\section*{Appendix: Critical Stokes number for impaction in a stagnation flow}

\subsection*{Premises}

A gas fills the half-space $y>0$ above an unbounded plate. Its flow is the steady, incompressible, inviscid stagnation flow
\begin{equation}
u_y=-ay,\qquad u_r=\tfrac12 ar,\qquad a>0,
\label{eq:flow}
\end{equation}
where $r$ is the distance from the jet axis. A point particle moves in this flow without disturbing it. The sole force on the particle is Stokes drag, which gives the acceleration $(\mathbf{u}-\mathbf{v})/\tau$ for a particle velocity $\mathbf{v}$ and a constant relaxation time $\tau$. The particle is released at height $h$ with the local gas velocity, and impact means that it reaches $y=0$ in finite time.

Since $u_y$ does not depend on $r$, the normal motion separates from the lateral motion:
\begin{equation}
\tau\ddot y+\dot y+ay=0,\qquad y(0)=h,\qquad \dot y(0)=-ah .
\label{eq:motion}
\end{equation}
We define the Stokes number with the normal strain rate, $S=a\tau$. A Stokes number built on the radial strain rate $a/2$ is half as large.

\subsection*{The two-mode model}

Let $s=at$ and $Y=y/h$, and let a prime denote $d/ds$. A particle without inertia obeys $Y'=-Y$ and has the single mode $e^{-s}$, which has no zero. The smallest linear model that can show impact therefore has two modes, and Eq.~\eqref{eq:motion} is such a model:
\begin{equation}
\begin{pmatrix}Y\\ Y'\end{pmatrix}'=M\begin{pmatrix}Y\\ Y'\end{pmatrix},\qquad
M=\begin{pmatrix}0&1\\ -1/S&-1/S\end{pmatrix},
\label{eq:matrix}
\end{equation}
with $Y(0)=1$ and $Y'(0)=-1$. The release height has dropped out, and $S$ is the one remaining parameter. A mode $e^{-ks}$ requires $\det(M+k\mathbb{1})=0$, that is,
\begin{equation}
Sk^2-k+1=0 .
\label{eq:char}
\end{equation}
The discriminant $1-4S$ separates three cases.

\paragraph{Two real modes, $S<1/4$.}
With $q=\sqrt{1-4S}$ the rates are
\begin{equation}
k_1=\frac{2}{1+q},\qquad k_2=\frac{2}{1-q},\qquad 1<k_1<2<k_2 .
\label{eq:rates}
\end{equation}
The combination that meets the initial conditions is
\begin{equation}
Y=e^{-k_1s}\left[1+\frac{k_1-1}{k_2-k_1}\left(1-e^{-(k_2-k_1)s}\right)\right].
\label{eq:over}
\end{equation}
The bracket is at least 1 for $s\ge0$. Hence $Y\ge e^{-k_1s}>0$, and there is no impact.

\paragraph{Merged modes, $S=1/4$.}
Both rates equal 2 and $(M+2\mathbb{1})^2=0$, so that $e^{Ms}=e^{-2s}[\mathbb{1}+(M+2\mathbb{1})s]$. This gives
\begin{equation}
Y=(1+s)\,e^{-2s},
\label{eq:crit}
\end{equation}
which is positive at every finite time. The borderline case gives no impact.

\paragraph{A complex pair, $S>1/4$.}
With $w=\sqrt{4S-1}$ the rates are $(1\pm iw)/(2S)$. Put $\varphi=\arctan w$, so that $0<\varphi<\pi/2$, $\sin2\varphi=w/(2S)$ and $\cos2\varphi=(1-2S)/(2S)$. The solution is
\begin{equation}
Y=\frac{e^{-s/(2S)}}{\sin2\varphi}\,\sin\!\left(\frac{ws}{2S}+2\varphi\right).
\label{eq:under}
\end{equation}
It first vanishes when the argument of the sine reaches $\pi$. Differentiating at that point gives the impact speed $v_*$ along with the impact time $t_*$:
\begin{equation}
t_*=2\tau\Lambda,\qquad v_*=ah\,e^{-\Lambda},\qquad
\Lambda=\frac{\pi-2\arctan w}{w}.
\label{eq:impact}
\end{equation}

The three cases together show that the particle reaches the plate if and only if
\begin{equation}
S=a\tau>\tfrac14 .
\label{eq:threshold}
\end{equation}
As $S$ falls to $1/4$, $\Lambda-\pi/w\to-2$. The impact time thus diverges, and the impact speed vanishes as $ah\,e^{2-\pi/w}$. For $S\to\infty$ one finds $t_*\to1/a$ and $v_*\to ah$, which is free flight at the release speed.

The release condition enters through the weights of the modes. For a general initial velocity $Y'(0)=-V_0$ and $S<1/4$,
\begin{equation}
Y=\frac{(k_2-V_0)\,e^{-k_1s}-(k_1-V_0)\,e^{-k_2s}}{k_2-k_1}.
\label{eq:release}
\end{equation}
This has a zero at positive $s$ if and only if the slow mode has negative weight, $V_0>k_2$. At $S=1/4$ the solution is $[1+(2-V_0)s]e^{-2s}$, and the condition becomes $V_0>2$. For $S>1/4$ every solution oscillates. The threshold \eqref{eq:threshold} therefore holds for any release speed from zero to twice the local gas speed.

\subsection*{Silica spheres in a low-pressure argon jet}

We model the silica particles as spheres of diameter $d$ with an assumed density $\rho=2000$~kg\,m$^{-3}$. The argon has atomic mass $m=39.95$~amu, uniform temperature $T=300$~K, uniform pressure $p=1000$~Pa and an assumed viscosity $\mu=2 \times 10^{-5}$~Pa\,s. The jet has an assumed strain rate $a=10000$~s$^{-1}$ and an assumed release height $h=5$~mm, so the release speed is 50~m\,s$^{-1}$. All numbers below belong to this model.

Rarefaction is included by dividing the Stokes friction coefficient $3\pi\mu d$ by a slip factor $1+2\lambda A/d$, with an assumed constant $A=1.6$. The mean free path is defined by
\begin{equation}
\lambda=\frac{\mu}{p}\sqrt{\frac{\pi}{2}\,\frac{k_BT}{m}}
\label{eq:mfp}
\end{equation}
and equals 6.26~$\mu$m. The drag remains linear in the relative velocity, so Eq.~\eqref{eq:motion} applies. The particle mass $\pi\rho d^3/6$ divided by the friction coefficient is
\begin{equation}
\tau=\frac{\rho\,d\,(d+2\lambda A)}{18\mu}.
\label{eq:tau}
\end{equation}
Setting $a\tau=1/4$ and taking the positive root gives the critical diameter
\begin{equation}
d_c=\sqrt{A^2\lambda^2+\frac{9\mu}{2\rho a}}-A\lambda ,
\label{eq:dc}
\end{equation}
which is 222~nm. Because $\tau$ increases with $d$, spheres larger than $d_c$ strike the plate and the others do not. Table~\ref{tab:impact} lists the solution on both sides of the threshold.

\begin{table}[ht]
\centering
\caption{Model spheres in the argon jet. The slow rate $k_1$ follows from Eq.~\eqref{eq:rates}, and the impact time and speed from Eq.~\eqref{eq:impact}.}
\label{tab:impact}
\begin{tabular}{cccccc}
\hline
$d$ (nm) & $\tau$ ($\mu$s) & $S$ & $k_1$ & $t_*$ ($\mu$s) & $v_*$ (m\,s$^{-1}$)\\
\hline
100 & 11.2 & 0.112 & 1.15 & no impact & --\\
200 & 22.5 & 0.225 & 1.52 & no impact & --\\
222 & 25 & 0.250 & 2 & no impact & --\\
250 & 28.2 & 0.282 & -- & 388 & 0.0513\\
300 & 33.9 & 0.339 & -- & 235 & 1.57\\
500 & 57.1 & 0.571 & -- & 146 & 13.9\\
1000 & 117 & 1.17 & -- & 117 & 30.3\\
\hline
\end{tabular}
\end{table}

For $A^2\lambda^2\gg9\mu/(2\rho a)$, Eq.~\eqref{eq:dc} tends to $9\mu/(4\rho aA\lambda)$, which is proportional to the pressure at fixed $a$ and $T$. Lowering the pressure to 250~Pa gives $d_c=56.1$~nm.

How hard does a sphere strike the plate once its diameter exceeds $d_c$? The figure shows the impact speed of Eq.~\eqref{eq:impact} against $d$ at 1000~Pa and 250~Pa, with $a=10000$~s$^{-1}$ and $h=5$~mm held fixed and with zero drawn where there is no impact. At either pressure $v_*$ leaves zero so gradually that spheres just above $d_c$ arrive almost at rest, and it nears the release speed of 50~m\,s$^{-1}$ only for diameters many times $d_c$.

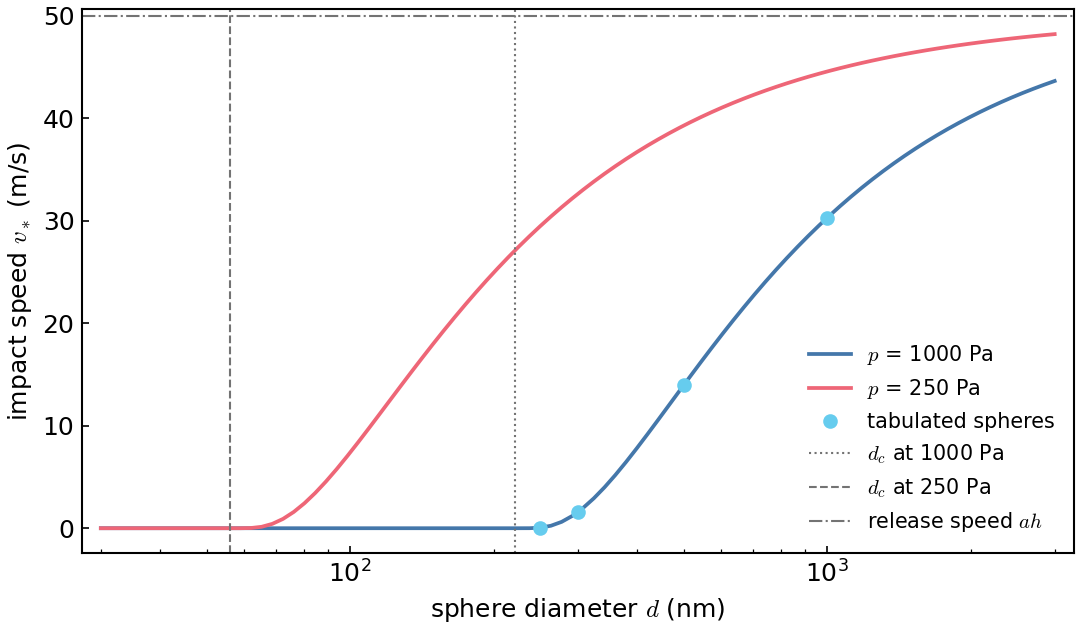

The threshold refers to the point criterion $y=0$. Since $Y\to0$ in Eqs.~\eqref{eq:over} and \eqref{eq:crit}, the centre of a subcritical sphere still crosses the height $d/2$ in finite time, which is contact by interception. For $d=200$~nm, Eq.~\eqref{eq:over} gives this crossing after 733~$\mu$s, at a speed of 1.52~mm\,s$^{-1}$.

\subsection*{Comparison with the general statement}

The same threshold holds for a class of nonlinear profiles. Let $u_y=-U(y)$, with $U$ continuously differentiable on $0\le y\le h$ and
\begin{equation}
g(y)=\frac{U(y)}{ay},\qquad 0<g\le1,\qquad \lim_{y\to0}g=1 .
\label{eq:class}
\end{equation}
The particle obeys $\tau\ddot y+\dot y+U(y)=0$ and starts with $\dot y=-U(h)$. Its velocity relaxes towards a negative gas velocity and so stays negative while $y>0$. The logarithmic approach rate $P=-Y'/Y$ starts at $P(0)=g(h)\le1$ and satisfies the Riccati equation
\begin{equation}
P'=P^2-\frac{P}{S}+\frac{g}{S}
=\left(P-\frac{1}{2S}\right)^2+\frac{4Sg-1}{4S^2}.
\label{eq:riccati}
\end{equation}

For $S\le1/4$ the last term is not positive, so $P'\le[P-1/(2S)]^2$. The right side is locally Lipschitz in $P$, and the comparison theorem for scalar differential equations applies. The constant $1/(2S)$ solves the corresponding equality and exceeds $P(0)$. Hence $P\le1/(2S)$ and $y\ge h\,e^{-t/(2\tau)}$, which excludes impact.

For $S>1/4$, suppose that $y$ stays positive for all time. It then decreases to a limit, and this limit is zero, because at a positive limiting height the velocity would tend to a nonzero value. Thus $g\to1$, and from some time on the last term of Eq.~\eqref{eq:riccati} exceeds a positive constant $\epsilon^2$. The angle $\arctan\{[P-1/(2S)]/\epsilon\}$ then grows at a rate of at least $\epsilon$, so $P$ diverges within a further interval $\pi/\epsilon$ of $s$. But $P$ is finite while $y>0$. The supposition fails, and the particle strikes the plate.

The two-mode model is the member $g=1$ of this class. Its real rates are the fixed points of Eq.~\eqref{eq:riccati}, which merge at $S=1/4$ and are absent above it. The time needed for $P$ to run from 1 to infinity is then
\begin{equation}
at_*=\int_1^\infty\frac{dP}{P^2-P/S+1/S}=2S\Lambda ,
\label{eq:time}
\end{equation}
in agreement with Eq.~\eqref{eq:impact}. For any other member, $g\le1$ and the comparison theorem keep $P$ at or below its value in the two-mode model. The model therefore gives the threshold $a\tau=1/4$ for every profile that satisfies Eq.~\eqref{eq:class}, and its $t_*$ is a lower bound on their impact times.